PRECISION AND BEST LENGTH ALLOCATION IN A CUTBACK TEST

A cutback test measures the insertion loss of N waveguides of different lengths and takes the propagation loss from the slope of a straight line fitted to the readings. Two questions are answered here. How precise is the slope when the lengths are equally spaced? Which choice of lengths makes it most precise? At each "Predict", cover the lines below it and write down your own next step first.

1. FROM OPTICAL POWER TO A STRAIGHT LINE

Let waveguide i have length Lᵢ, with i = 1, …, N and N ≥ 2. Power P_in arrives at its input coupler and power P_out leaves its output coupler. Let ηᵢ be the product of the two coupling efficiencies, and let γ be the power attenuation coefficient. The first premise is

P_out = P_in ηᵢ exp(−γLᵢ), with the same γ for every waveguide.

Bend loss is counted in γ as an average per unit length. The insertion loss in decibels is defined as a positive quantity:

Aᵢ = 10 log₁₀(P_in/P_out).

Predict: what does the exponential become on this scale?

Since log₁₀(exp(γLᵢ)) = γLᵢ/ln 10, it becomes a term proportional to length:

Aᵢ = −10 log₁₀ ηᵢ + (10γ/ln 10) Lᵢ.

Write a = 10γ/ln 10 for the propagation loss in dB per unit length. Split the coupling loss into its mean C and a deviation εᵢ, so that −10 log₁₀ ηᵢ = C + εᵢ. Then

Aᵢ = C + aLᵢ + εᵢ.   (1)

The remaining premises are these.

• The deviations εᵢ are independent, with mean 0 and the same standard deviation σ, in dB, at every length.
• The lengths are known without error, are not all equal, and lie in the interval from L₀ to L₀ + D. The span D is the largest length difference available.

Here σ belongs to one complete waveguide, input and output together. If the two couplers fluctuate independently with standard deviations σ₁ and σ₂, their variances add, and σ² = σ₁² + σ₂².

2. THE FITTED SLOPE

Least squares chooses C and a to minimise

Q = Σ (Aᵢ − C − aLᵢ)²,

where every sum runs over i = 1, …, N. Let L̄ and Ā be the mean length and the mean reading, and let xᵢ = Lᵢ − L̄. Then Σxᵢ = 0 and Σ(Aᵢ − Ā) = 0.

Predict: how can these two zero sums separate the search for C from the search for a?

Write each residual as a centred part plus a part common to all waveguides:

Aᵢ − C − aLᵢ = [(Aᵢ − Ā) − axᵢ] + [Ā − C − aL̄].

On squaring and summing, the cross term vanishes because the first bracket sums to zero. Therefore

Q = Σ[(Aᵢ − Ā) − axᵢ]² + N(Ā − C − aL̄)².

For any a, the second term is made zero by C = Ā − aL̄. What remains is a quadratic in a. Define

S = Σxᵢ²,   S_xA = Σxᵢ(Aᵢ − Ā) = ΣxᵢAᵢ,   S_AA = Σ(Aᵢ − Ā)².

The two forms of S_xA agree because Σxᵢ = 0. Completing the square gives

Σ[(Aᵢ − Ā) − axᵢ]² = S(a − S_xA/S)² + S_AA − S_xA²/S.

Since the lengths are not all equal, S > 0, and the minimum lies at

â = S_xA/S = ΣxᵢAᵢ/S.   (2)

The hat marks the fitted value, as distinct from the true loss a.

3. THE STANDARD ERROR OF THE SLOPE

Predict: insert (1) into (2). Which of the three terms survive?

The term with C is multiplied by Σxᵢ and vanishes. For the term with a, ΣxᵢLᵢ = Σxᵢ(xᵢ + L̄) = S. The result is

â = a + Σxᵢεᵢ/S.   (3)

The mean of every εᵢ is zero, so the mean of â is a: the fit is unbiased. For independent deviations the variances add, each multiplied by the square of its coefficient:

Var(â) = σ²Σxᵢ²/S² = σ²/S.

The standard error s is the square root of this variance:

s = σ/√S.   (4)

The lengths enter s through S alone. The task of designing the test has become the task of making S large.

4. COULD ANOTHER LINEAR ESTIMATE DO BETTER?

Before optimising the lengths, check that a different weighting of the readings cannot beat (4) at the same lengths. Take any estimate a* = ΣwᵢAᵢ with fixed weights wᵢ. Its mean is CΣwᵢ + aΣwᵢLᵢ.

Predict: which conditions make this mean equal a for every C and every a?

They are Σwᵢ = 0 and ΣwᵢLᵢ = 1. Together they give Σwᵢxᵢ = ΣwᵢLᵢ − L̄Σwᵢ = 1. The Cauchy–Schwarz inequality then states

1 = (Σwᵢxᵢ)² ≤ (Σwᵢ²)(Σxᵢ²) = S Σwᵢ².

Hence Var(a*) = σ²Σwᵢ² ≥ σ²/S. Least squares reaches this bound, so the lengths that maximise S are best for the whole class of linear unbiased estimates.

5. EQUALLY SPACED LENGTHS

Place the N lengths at equal steps h, with the first at L₀ and the last at L₀ + D.

Predict: is h equal to D/N or to D/(N − 1)?

There are N − 1 gaps between N lengths, so h = D/(N − 1). The lengths are Lᵢ = L₀ + (i − 1)h, and their mean is L₀ + (N − 1)h/2. Subtracting gives

xᵢ = h[i − (N + 1)/2].

The starting length L₀ has dropped out. Expand the square and use Σi = N(N + 1)/2 and Σi² = N(N + 1)(2N + 1)/6:

Σ[i − (N + 1)/2]² = N(N + 1)(2N + 1)/6 − N(N + 1)²/4
= N(N + 1)[2(2N + 1) − 3(N + 1)]/12
= N(N + 1)(N − 1)/12.

Multiply by h² = D²/(N − 1)². One factor N − 1 cancels:

S_eq = D²N(N + 1)/[12(N − 1)].   (5)

With (4), the standard error for equal spacing is

s_eq = (σ/D) √{12(N − 1)/[N(N + 1)]}.   (6)

Check it at N = 2. The root becomes √2, so s_eq = √2 σ/D. This is the standard deviation of the difference of two independent readings, divided by their length difference, as it must be.

6. THE BEST ALLOCATION FOR EVEN N

Now let every length move freely between L₀ and L₀ + D.

Predict: S measures the spread about the mean length. Where would you put the waveguides, and what could stop you from putting them all at one end?

The mean moves with the waveguides, so it is easier to measure distances from a fixed point. Take the midpoint m = L₀ + D/2. Since Lᵢ − m = xᵢ + (L̄ − m) and Σxᵢ = 0,

Σ(Lᵢ − m)² = S + N(L̄ − m)².

Rearranged, this reads

S = Σ(Lᵢ − m)² − N(L̄ − m)².   (7)

No length is farther than D/2 from the midpoint, so the first term is at most ND²/4. The subtracted term is at least zero. Therefore

S ≤ ND²/4.   (8)

Equality needs two things at once. Every length must lie at an end of the interval, and the mean length must lie at the midpoint. Both hold when half of the waveguides have length L₀ and half have length L₀ + D, which is possible for even N. Thus S_end = ND²/4, and (4) gives the minimum

s_end = 2σ/(D√N),   N even.   (9)

A second route confirms the factor 2. In this design xᵢ = ±D/2, and (2) reduces to the mean reading of the long group minus that of the short group, divided by D. Each group mean has variance σ²/(N/2) = 2σ²/N. The difference has variance 4σ²/N, and division by D² followed by a square root returns (9).

7. ODD N

Predict: if one waveguide is left over, should it go in the middle?

Hold all lengths but one fixed and vary that one, Lⱼ. Since S = ΣLᵢ² − (ΣLᵢ)²/N, its second derivative with respect to Lⱼ is 2(1 − 1/N), which is positive. A function with positive second derivative takes its maximum over an interval at an end of that interval, and not inside. So the best design has no waveguide of intermediate length, and the one left over goes to either end.

Let k waveguides be long and N − k short. Measure length from L₀. Then ΣLᵢ² = kD² and ΣLᵢ = kD, so

S = kD² − k²D²/N = D²k(N − k)/N.

Because k(N − k) = N²/4 − (k − N/2)², the best whole number k is the one nearest N/2. For odd N this is (N − 1)/2 or (N + 1)/2, and both give S = D²(N² − 1)/(4N). The minimum standard error is

s_odd = (2σ/D) √[N/(N² − 1)],   N odd, N ≥ 3.   (10)

8. WHAT EQUAL SPACING COSTS

For even N, divide (6) by (9). The noise and the span cancel:

s_eq/s_end = √[3(N − 1)/(N + 1)].   (11)

Predict: what happens to this ratio at N = 2, and for very large N?

At N = 2 it equals 1, since the two designs are then the same. Writing (N − 1)/(N + 1) = 1 − 2/(N + 1) shows that the ratio rises with N. Its limit is √3.

The cost can also be stated in waveguides. Let M equally spaced waveguides replace N waveguides at the ends, with the same σ and D. They are at least as precise when

12(M − 1)/[M(M + 1)] ≤ 4/N.

Multiplying by the positive quantity NM(M + 1)/4 and collecting terms gives

g(M) = M² − (3N − 1)M + 3N ≥ 0.

Take N even and at least 4. Then g(1) = 2 is positive and g(2) = 6 − 3N is negative, so the smaller root lies between 1 and 2. For whole numbers M ≥ 2 the condition is therefore that M reach the larger root:

M ≥ [3N − 1 + √(9N² − 18N + 1)]/2.   (12)

9. WHAT THE END DESIGN GIVES UP

The bound (8) was used together with the straight line (1). Suppose instead that the mean reading is C + f(L), where f is some curved function of length.

Predict: would the residuals of the end design show the curvature?

The fitted line passes through the mean reading of the short group and through that of the long group. Each residual is a reading minus its own group mean, and f has the same value throughout a group. It cancels, so the residuals carry no trace of f. The mean fitted slope is [f(L₀ + D) − f(L₀)]/D, whatever the shape of f between the ends.

With equal spacing and N ≥ 3 there are at least three distinct lengths. A parabola and a straight line meet in at most two points, so a quadratic f leaves a nonzero mean residual at one length or more. The intermediate waveguides thus supply a test of the premise of linearity, and (11) states the price of that test in precision.

10. NUMERICAL ILLUSTRATION: SILICON RIB SPIRALS

Consider a model set of N = 12 silicon rib spirals whose lengths span D = 10 cm. The coupling noise per spiral is assumed to be σ = 0.3 dB. The standard errors below belong to this model.

Predict: which of the two designs has the larger S, and which of (6) and (9) applies to it?

Equal spacing. The step is h = D/(N − 1) = 0.909 cm. Equation (5) gives S_eq = 118 cm², and (6) gives

s_eq = 0.0276 dB/cm.

Half at each end. There are 6 spirals of the shortest length and 6 of the longest. Here S_end = ND²/4 = 300 cm², and (9) gives

s_end = 0.0173 dB/cm.

The ratio of the two standard errors is 1.59, in agreement with (11). By (12), an equally spaced set over the same span would need 34 spirals to be at least as precise as the 12 spirals placed at the ends.

Equal spacing gives a larger standard error than half at each end for every even N above 2, as the plot of (6) and (9) against N shows for D = 10 cm and σ = 0.3 dB. The curves are drawn as continuous guides, though N is a whole number and (9) applies only where it is even. The horizontal line marks s_end for 12 spirals, and the curve for equal spacing comes down to it only near N = 34.

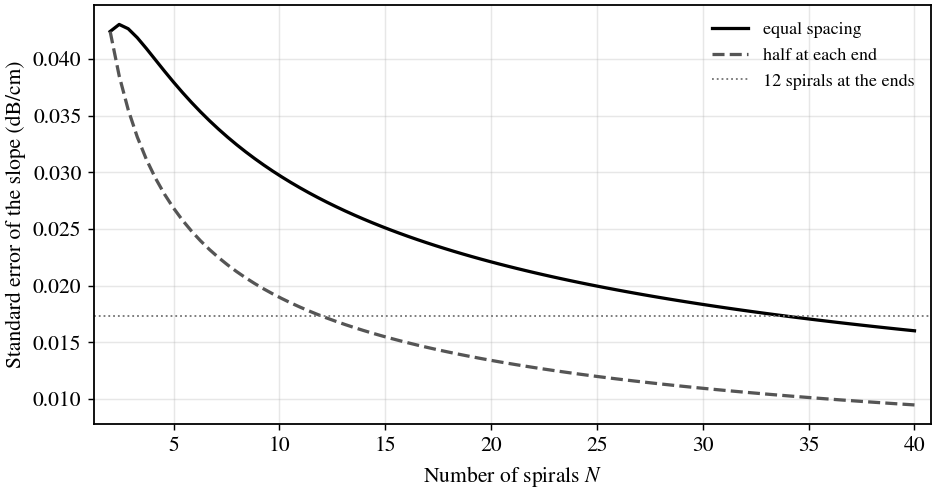

